\section{Borel--Leroy summation with conformal mapping}

\subsection{Conventions and statement}

Let $f(g)$, $g>0$, have an asymptotic expansion $\sum_k f_k g^k$ whose real coefficients behave at large order as
\begin{equation}\label{eq:large}
f_k\sim c\,k!\,(-a)^k k^b,\qquad a>0,\quad c\neq0 .
\end{equation}
The sign $\sim$ means that the ratio of the two sides tends to 1. For a fixed real $b_0>-1$ the Borel--Leroy transform is
\begin{equation}\label{eq:B}
B(z)=\sum_{k=0}^\infty B_k z^k,\qquad B_k=\frac{f_k}{\Gamma(k+b_0+1)} .
\end{equation}
Since $\Gamma(k+b_0+1)\sim k!\,k^{b_0}$, we have $B_k\sim c(-a)^k k^{b-b_0}$, and the series converges for $|z|<1/a$. The coefficients of $B(-z)$ have one sign at large $k$, so Pringsheim's theorem places a singularity at $z=-1/a$. We write $\mathcal D$ for the plane cut along $z\le-1/a$ and take principal square roots.

Each derivation adds its own premises to \eqref{eq:large} and establishes three statements. First, $f$ is recovered from its transform by
\begin{equation}\label{eq:borel}
f(g)=\int_0^\infty dt\,t^{b_0}e^{-t}B(gt).
\end{equation}
Second, the change of variable
\begin{equation}\label{eq:map}
w=\frac{\sqrt{1+az}-1}{\sqrt{1+az}+1},\qquad z=\frac4a\,\frac{w}{(1-w)^2}
\end{equation}
maps $\mathcal D$ one-to-one onto the disc $|w|<1$, in which $B=\sum_k U_k w^k$ converges. Inserting $z(w)$ in \eqref{eq:B} and expanding $(1-w)^{-2j}$ by the binomial series gives
\begin{equation}\label{eq:U}
U_0=B_0,\qquad U_k=\sum_{j=1}^k\binom{k+j-1}{k-j}\Bigl(\frac4a\Bigr)^jB_j\quad(k\ge1).
\end{equation}
The coefficients $f_0,\dots,f_K$ therefore determine the approximant
\begin{equation}\label{eq:approx}
f^{[K]}(g)=\sum_{k=0}^K U_kI_k,\qquad I_k=\int_0^\infty dt\,t^{b_0}e^{-t}\,w(gt)^k .
\end{equation}
Third, with the abbreviations
\begin{equation}\label{eq:lambda}
\gamma=ag,\qquad \lambda_k=\frac{k^{2/3}}{\gamma^{1/3}},
\end{equation}
the error $R_K=f-f^{[K]}$ obeys, for large $K$ at fixed $g$ and $b_0$,
\begin{equation}\label{eq:result}
|R_K|\le C K^\nu e^{-3\lambda_K}=CK^\nu\exp\Bigl[-3\Bigl(\frac{K^2}{ag}\Bigr)^{1/3}\Bigr],
\end{equation}
where $C$ and $\nu$ do not depend on $K$.

\subsection{First derivation: Cauchy's inequality and Laplace's method}

This route has two premises.

(A1) $B$ continues analytically to $\mathcal D$ and satisfies $|B|\le M(1-|w|)^{-p}$ there, with constants $M$ and $p\ge0$.

(A2) $f$ is analytic in a sector $|\arg g|\le\pi/2+\delta$, $g\ne0$, with $0<\delta<\pi/2$. For $|g|\le g_0$ in this sector and for all $N$, with constants $C_0$ and $\sigma$,
\begin{equation}\label{eq:gevrey}
\Bigl|f(g)-\sum_{k<N}f_kg^k\Bigr|\le C_0\,\sigma^N N!\,|g|^N .
\end{equation}

\paragraph{The map.}
The function $q=\sqrt{1+az}$ takes $\mathcal D$ one-to-one onto the half-plane $\operatorname{Re}q>0$. The M\"obius transformation $w=(q-1)/(q+1)$ takes this half-plane onto the unit disc, because
\begin{equation}\label{eq:modulus}
1-|w|^2=\frac{4\operatorname{Re}q}{|q+1|^2}.
\end{equation}
Inverting gives $q=(1+w)/(1-w)$ and hence \eqref{eq:map}. By (A1), $B$ is analytic in the disc, so its Taylor series in $w$ converges there.

\paragraph{The Borel integral.}
Call the right side of \eqref{eq:borel} $F(g)$. Within a sufficiently small fixed distance $r$ of the sector $|\arg z|\le\pi/2+\delta$, the modulus $|q|$ stays away from zero and $|\arg q|$ stays away from $\pi/2$. Equation \eqref{eq:modulus} and (A1) then bound $|B|$ by a multiple of $(1+|z|)^{p/2}$, so $F$ is analytic in the sector. Cauchy's inequality on discs of radius $r$ bounds the $N$th derivative of $B$, and Taylor's formula along the ray from $0$ to $z$ gives
\begin{equation}
\Bigl|B(z)-\sum_{k<N}B_kz^k\Bigr|\le C_1\,r^{-N}|z|^N(1+|z|)^{p/2}.
\end{equation}
Put $z=gt$ and integrate with the weight $t^{b_0}e^{-t}$. Each term of the sum becomes $f_kg^k$. For $|g|\le g_0$ the remainder is bounded by a multiple of $r^{-N}|g|^N\Gamma(N+b_0+1+p/2)$, and this gamma function is bounded by a multiple of $2^NN!$. Thus $F$ satisfies an estimate of the form \eqref{eq:gevrey} with the same coefficients as $f$. By Watson's uniqueness theorem, two analytic functions with this property in a sector of opening greater than $\pi$ coincide, which proves \eqref{eq:borel}.

\paragraph{The coefficients.}
Cauchy's inequality on the circle $|w|=k/(k+1)$ yields
\begin{equation}
|U_k|\le M(k+1)^p\Bigl(1+\frac1k\Bigr)^k\le eM(k+1)^p .
\end{equation}
On the path of integration $0\le w<1$, so $I_k>0$ and
\begin{equation}\label{eq:tailbound}
|R_K|\le eM\sum_{k>K}(k+1)^pI_k .
\end{equation}
The termwise integration is justified by dominated convergence, since this sum will be found to converge.

\paragraph{The integrals.}
The map can be written as $w=\exp[-2\operatorname{arsinh}(az)^{-1/2}]$. Hence $I_k=\int_0^\infty dt\,t^{b_0}e^{-h(t)}$, with
\begin{equation}
h(t)=t+2k\operatorname{arsinh}\frac1{\sqrt{\gamma t}},\qquad h'(t)=1-\frac{k}{t\sqrt{1+\gamma t}} .
\end{equation}
The derivative increases, so $h$ is convex. Its minimum lies where $t^2(1+\gamma t)=k^2$, that is, at $t\sim\lambda_k$. Set $t=\lambda_ku$, and use $k=\gamma^{1/2}\lambda_k^{3/2}$ together with $\operatorname{arsinh}s=s-s^3/6+O(s^5)$. On a fixed interval around $u=1$,
\begin{equation}
h=\lambda_k\Bigl(u+\frac2{\sqrt u}\Bigr)-\frac{1}{3\gamma u^{3/2}}+O(\lambda_k^{-1}).
\end{equation}
The bracket has its minimum at $u=1$, with value 3 and second derivative $3/2$. Outside the interval, convexity makes $h$ exceed its minimum by an amount of order $\lambda_k$ and grow at least linearly, so that region contributes an exponentially small fraction. The Gaussian integral over $u$ is $(4\pi/3\lambda_k)^{1/2}$, and the measure supplies $\lambda_k^{b_0+1}$. Therefore
\begin{equation}\label{eq:laplace}
I_k\sim\sqrt{\frac{4\pi}3}\;\lambda_k^{b_0+1/2}\exp\Bigl(-3\lambda_k+\frac1{3\gamma}\Bigr).
\end{equation}

\paragraph{The tail.}
With \eqref{eq:laplace} inserted, the terms in \eqref{eq:tailbound} decrease at large $k$ and the ratio of successive terms tends to 1. The sum is then asymptotic to the integral over $k$. We change variable by $dk=(3k/2\lambda_k)\,d\lambda_k$. The integral of a power of $\lambda$ times $e^{-3\lambda}$ is asymptotic to one third of the integrand at the lower limit, so
\begin{equation}\label{eq:tail}
\sum_{k>K}(k+1)^pI_k\sim\frac{K^{p+1}}{2\lambda_K}I_K
\sim\sqrt{\frac\pi3}\,K^{p+1}\lambda_K^{b_0-1/2}\exp\Bigl(-3\lambda_K+\frac1{3\gamma}\Bigr).
\end{equation}
Together with \eqref{eq:tailbound} this proves \eqref{eq:result}, with $\nu=p+2(b_0+1)/3$.

The constant 3 in the exponent cannot be increased under these premises. Take $B=\sqrt{1+az}=(1+w)/(1-w)$ and define $f$ by \eqref{eq:borel}. This function obeys \eqref{eq:large} with $b=b_0-3/2$, as well as (A1) and (A2). It has $U_k=2$ for $k\ge1$, so its error is asymptotic to twice \eqref{eq:tail} evaluated at $p=0$.

\subsection{Second derivation: spectral representation and least term}

This route replaces (A1) and (A2) by one premise.

(S) For a real measure $\mu$ on $0<x\le1$ of finite total variation $\|\mu\|$,
\begin{equation}\label{eq:spectral}
f(g)=\int_0^\infty\frac{\rho(v)\,dv}{1+gv},\qquad
\rho(v)=\int\frac{d\mu(x)}{ax}\Bigl(\frac v{ax}\Bigr)^{b_0}e^{-v/(ax)} .
\end{equation}

\paragraph{The Borel integral.}
The double integral converges absolutely, so Fubini's theorem allows the substitution $v=axt$ at fixed $x$:
\begin{equation}\label{eq:double}
f(g)=\int_0^\infty dt\,t^{b_0}e^{-t}\int\frac{d\mu(x)}{1+axgt}.
\end{equation}
Insert the identity $(1+s)^{-1}=\sum_{k<N}(-s)^k+(-s)^N/(1+s)$ with $s=axgt$. The last term contributes at most $\|\mu\|\,\Gamma(N+b_0+1)\gamma^N$ in modulus, and the others identify the asymptotic coefficients:
\begin{equation}\label{eq:moments}
f_k=(-a)^k\,\Gamma(k+b_0+1)\,m_k,\qquad m_k=\int x^k\,d\mu(x).
\end{equation}
The law \eqref{eq:large} thus states that $m_k\sim ck^{b-b_0}$. For $\beta=b_0-b>0$ it is realised, for example, by the density $c(1-x)^{\beta-1}/\Gamma(\beta)$, whose moments are $c\,k!/\Gamma(k+\beta+1)$. Summing \eqref{eq:B} with the coefficients \eqref{eq:moments} gives
\begin{equation}\label{eq:stieltjes}
B(z)=\int\frac{d\mu(x)}{1+axz},
\end{equation}
which is analytic in $\mathcal D$. Equation \eqref{eq:double} is therefore \eqref{eq:borel}.

\paragraph{The map.}
Put $y=az$ and $x=\cos^2(\theta/2)$, and seek a factorisation of the denominator,
\begin{equation}
1+xy=1+\frac y2+\frac y2\cos\theta=\frac y{4w}\,(1+we^{i\theta})(1+we^{-i\theta}).
\end{equation}
It holds for all $\theta$ if $w+1/w=2+4/y$. The two roots of this equation are reciprocal. They lie on the unit circle when $2+4/y$ lies in $[-2,2]$, which is the cut $y\le-1$. For any other $y\ne0$ one root lies inside the circle, and it tends to zero with $y$. Conversely, each $w$ in the disc determines one value $y=4w/(1-w)^2$. Solving the quadratic for the inner root reproduces \eqref{eq:map}.

\paragraph{The remainder in closed form.}
In the new variable the kernel is
\begin{equation}
\frac1{1+xy}=1-\frac{4xw}{\Delta},\qquad \Delta=1+2w\cos\theta+w^2=(1-w)^2+4xw .
\end{equation}
The Chebyshev polynomials $S_k=\sin k\theta/\sin\theta$ satisfy $S_0=0$, $S_1=1$, $S_{k+1}+S_{k-1}=2S_k\cos\theta$ and $|S_k|\le k$. By the recurrence, the intermediate powers cancel in the product
\begin{equation}
\Delta\sum_{k=1}^KS_k(-w)^k=-w-(-w)^{K+1}(S_{K+1}+wS_K).
\end{equation}
Multiplying by $4x/\Delta$ gives
\begin{equation}\label{eq:kernel}
\frac1{1+xy}=1+4x\sum_{k=1}^KS_k(-w)^k+r_K,\qquad
r_K=\frac{4x(-w)^{K+1}(S_{K+1}+wS_K)}{\Delta}.
\end{equation}
For $|w|<1$ we have $|\Delta|\ge(1-|w|)^2$, so $r_K\to0$ uniformly in $x$. Integration over $\mu$ shows that $\sum_kU_kw^k$ converges to $B$ in the disc, with $U_0=m_0$ and $U_k=4(-1)^k\int xS_k\,d\mu$ for $k\ge1$.

For $0\le w<1$ we have $\Delta-x(1+w)^2=(1-x)(1-w)^2\ge0$, and hence
\begin{equation}
|r_K|\le\frac{4w}{(1+w)^2}\,(K+1+Kw)\,w^K\le2\bigl(K+\tfrac12\bigr)\,w^K .
\end{equation}
Integrating over $\mu$ and $t$ bounds the whole error by a single integral:
\begin{equation}\label{eq:single}
|R_K|\le2\|\mu\|\,\bigl(K+\tfrac12\bigr)\,I_K .
\end{equation}

\paragraph{A family of power bounds.}
Regard $w$ as a function of $y>0$, and let $n$ be an integer with $1\le n<K$. Because $w$ is positive and increasing,
\begin{equation}
\frac{w(y)^K}{y^n}\le n\int_y^\infty\frac{w(s)^K}{s^{n+1}}\,ds\le n\int_0^\infty\frac{w(s)^K}{s^{n+1}}\,ds .
\end{equation}
Integrate by parts, the boundary terms vanishing for $0<n<K$, and take $w$ as the variable, with $s=4w/(1-w)^2$. The last expression becomes Euler's beta integral,
\begin{equation}
\frac K{4^n}\int_0^1w^{K-n-1}(1-w)^{2n}\,dw=\frac{K\,(K-n-1)!\,(2n)!}{4^n\,(K+n)!}
=\frac{(2n)!}{4^n\prod_{j=1}^n(K^2-j^2)} .
\end{equation}
So $w^K$ is bounded by this constant times $y^n$. With $y=\gamma t$ the integral over $t$ is a gamma function, and
\begin{equation}\label{eq:T}
I_K\le T_n=\frac{(2n)!\,\Gamma(n+b_0+1)}{\prod_{j=1}^n(K^2-j^2)}\Bigl(\frac\gamma4\Bigr)^n .
\end{equation}

\paragraph{The least term.}
The ratio of successive bounds,
\begin{equation}
\frac{T_n}{T_{n-1}}=\frac{\gamma\,n(n-\frac12)(n+b_0)}{K^2-n^2},
\end{equation}
increases with $n$ and passes through 1 at $n=\lambda_K+O(1)$. We choose $n=\lfloor\lambda_K\rfloor$, which lies in the allowed range for large $K$. Stirling's formula gives
\begin{equation}
\frac{(2n)!}{4^n}\,\Gamma(n+b_0+1)\sim2\sqrt2\,\pi\,n^{3n+b_0+1}e^{-3n}.
\end{equation}
In the denominator, $\sum_{j\le n}\ln(1-j^2/K^2)=-\tfrac13n^3/K^2+o(1)$, so the product is asymptotic to $K^{2n}e^{-1/(3\gamma)}$. Since $\gamma/K^2=\lambda_K^{-3}$, the factors with $n$ in the exponent combine into $(n/\lambda_K)^{3n}e^{-3n}$. The logarithm of this quantity is stationary at $n=\lambda_K$ and equals $-3\lambda_K+O(1/\lambda_K)$ for our choice. Thus
\begin{equation}\label{eq:least}
T_n\sim2\sqrt2\,\pi\,\lambda_K^{b_0+1}\exp\Bigl(-3\lambda_K+\frac1{3\gamma}\Bigr).
\end{equation}
Equations \eqref{eq:single}, \eqref{eq:T} and \eqref{eq:least} prove \eqref{eq:result}, with $\nu=1+2(b_0+1)/3$. The least bound has the same exponential as \eqref{eq:laplace} and exceeds $I_K$ asymptotically by the factor $\sqrt{6\pi\lambda_K}$.

\subsection{What each route assumes}

Both routes take $a$ as known and let $K\to\infty$ at fixed $g>0$ and $b_0>-1$. In both, $b_0$ enters the prefactor of \eqref{eq:result} and leaves the exponential unchanged.

The first route assumes analyticity of $B$ in the cut plane, a bound on its growth, and the sector estimate (A2). Analyticity does not follow from \eqref{eq:large}. Adding $1/(1+z^2/z_0^2)$ with $z_0>1/a$ to a transform that obeys (A1) changes $B_k$ by at most $z_0^{-k}$ and preserves \eqref{eq:large}. The poles at $\pm iz_0$ are mapped into the interior of the disc, so a subsequence of $|U_k|$ grows geometrically. By \eqref{eq:laplace}, $I_k$ decreases more slowly than any decaying geometric sequence, and the approximants diverge.

The growth bound fixes the constant in the exponent. Analyticity in the disc would allow $U_k=\exp(\kappa k^{2/3})$ with $\kappa>0$. The terms $U_kI_k$ would then behave as $\exp[(\kappa-3\gamma^{-1/3})k^{2/3}]$ times a power of $k$, and their sum would diverge for $\gamma>(3/\kappa)^3$. Premise (A2) identifies the sum with $f$: it excludes an added term such as $e^{-1/g}$, which changes none of the $f_k$.

The second route assumes the representation \eqref{eq:spectral}, which specifies $f$ itself and makes a uniqueness theorem unnecessary. A finite measure has bounded moments, so (S) requires $b_0\ge b$. It implies (A1) with $M=4\|\mu\|$ and $p=2$, since the kernel equals $(1-w)^2/\Delta$. It also implies (A2), since $|1+s|\ge\cos\delta$ in the sector. The converse fails: \eqref{eq:stieltjes} is bounded on the positive axis, whereas $\sqrt{1+az}$ is not. The stronger premise yields the single-integral bound \eqref{eq:single}, valid at finite $K$. The first route covers more functions and shows that the exponential in \eqref{eq:result} is attained.

\subsection{A model series and the Ising exponent at $\epsilon=2$}

Take $b_0=0$ and let $\mu$ be a unit mass at $x=1$. Then $f_k=k!\,(-a)^k$, $B=1/(1+az)$ and $U_k=4k(-1)^k$ for $k\ge1$. Equation \eqref{eq:kernel} gives
\begin{equation}\label{eq:model}
R_K=(-1)^{K+1}\int_0^\infty dt\,e^{-t}\,\frac{4w^{K+1}(K+1+Kw)}{(1+w)^2}.
\end{equation}
For $\gamma=2/3$ and $n=\lfloor\lambda_K\rfloor$, quadrature gives the following values, where $I_K^{\rm as}$ denotes the right side of \eqref{eq:laplace}.
\begin{center}
\begin{tabular}{rcccc}
\hline
$K$ & $3\lambda_K$ & $-\ln|R_K|$ & $-\ln[2(K+\tfrac12)T_n]$ & $I_K/I_K^{\rm as}$\\
\hline
10 & 15.9 & 11.5 & 8.4 & 0.9943\\
100 & 74.0 & 66.1 & 62.8 & 0.9994\\
1000 & 343.4 & 332.3 & 328.4 & 0.9999\\
\hline
\end{tabular}
\end{center}
In each row the error respects the bound of the second route, and the asymptotic form of the first route gives $I_K$ to within one per cent.

The scaled error $|R_K|\,e^{3\lambda_K}$ of the three rows is plotted against $K$ for $b_0=0$ and $\gamma=2/3$, together with the bound \eqref{eq:single}, scaled likewise, in which $I_K$ is replaced by $T_n$ or by $I_K^{\rm as}$. With the exponential removed, both curves grow only as powers at large $K$, the first as $K^{5/3}$ and the second as $K^{4/3}$. The exact values stay well below the curve with $T_n$ and approach the one with $I_K^{\rm as}$ as $K$ increases.

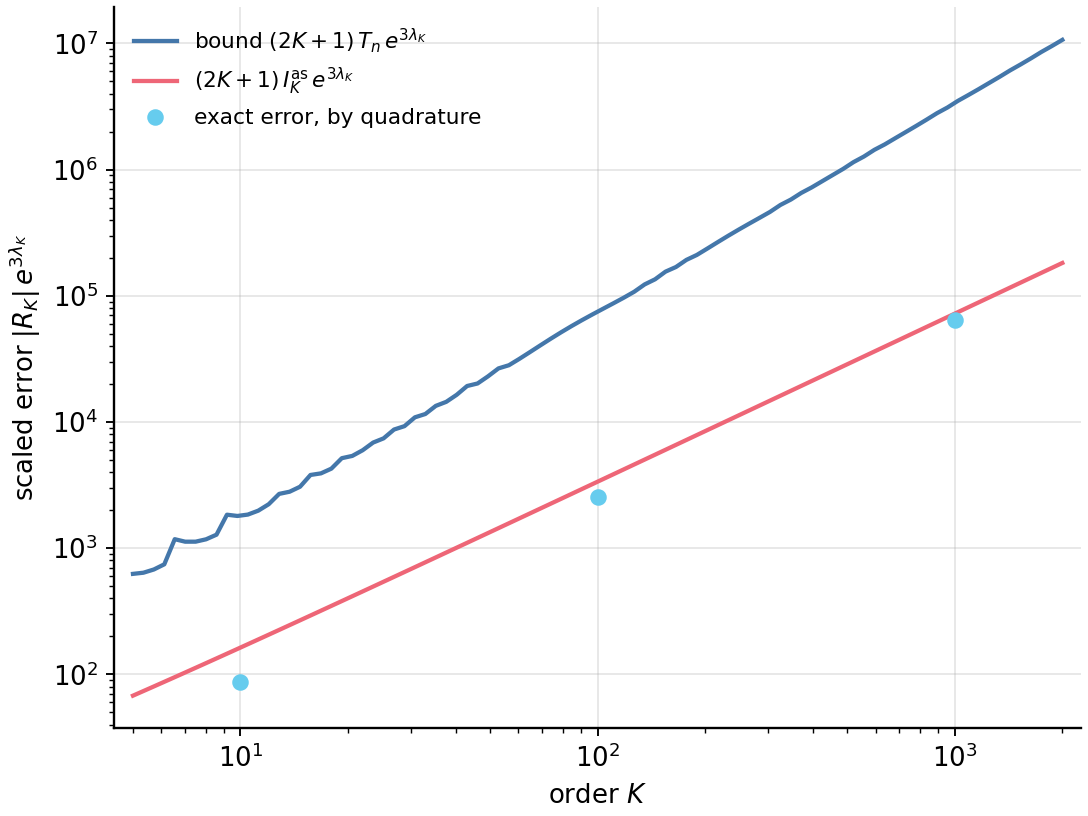

Now consider the anomalous dimension of the one-component $\phi^4$ theory in $d=4-\epsilon$ dimensions, written as $\eta=\epsilon^2f(\epsilon)$, so that $\epsilon$ plays the part of $g$. We take as given the coefficients of its $\epsilon$ expansion,
\begin{equation}
f_0=0.018519,\quad f_1=0.018690,\quad f_2=-0.008329,\quad f_3=0.025656,
\end{equation}
and the large-order form of the coefficient of $\epsilon^k$ in $\eta$, proportional to $k!\,(-1/3)^kk^{7/2}$. Shifting the index by two gives $a=1/3$ and $b=11/2$ for $f$, and we choose $b_0=6$. We assume that $f$ obeys (A1) and (A2), and that its continuation to $\epsilon=2$ describes the two-dimensional Ising model, whose solution gives $\eta=1/4$. Here again $\gamma=2/3$, and \eqref{eq:U} and \eqref{eq:approx} yield the approximants $\eta^{[K]}=\epsilon^2f^{[K]}(\epsilon)$.
\begin{center}
\begin{tabular}{cccc}
\hline
$K$ & $\epsilon^2\sum_{k\le K}f_k\epsilon^k$ & $\eta^{[K]}$ & $1/4-\eta^{[K]}$\\
\hline
0 & 0.074 & 0.074 & 0.176\\
1 & 0.224 & 0.125 & 0.125\\
2 & 0.090 & 0.152 & 0.098\\
3 & 0.911 & 0.179 & 0.071\\
\hline
\end{tabular}
\end{center}
The partial sums of the original series oscillate, and the last one overshoots $1/4$. The four approximants increase towards $1/4$, and the last falls short of it by 28 per cent. This deviation is 90 times $e^{-3\lambda_3}$, so the exponential without its prefactor does not bound the error at this order. Under the stated premises, \eqref{eq:result} gives the $K$ dependence of an upper bound on the error at large $K$, while a numerical error bound also requires $M$ and $p$, or $\|\mu\|$, which finitely many coefficients do not determine.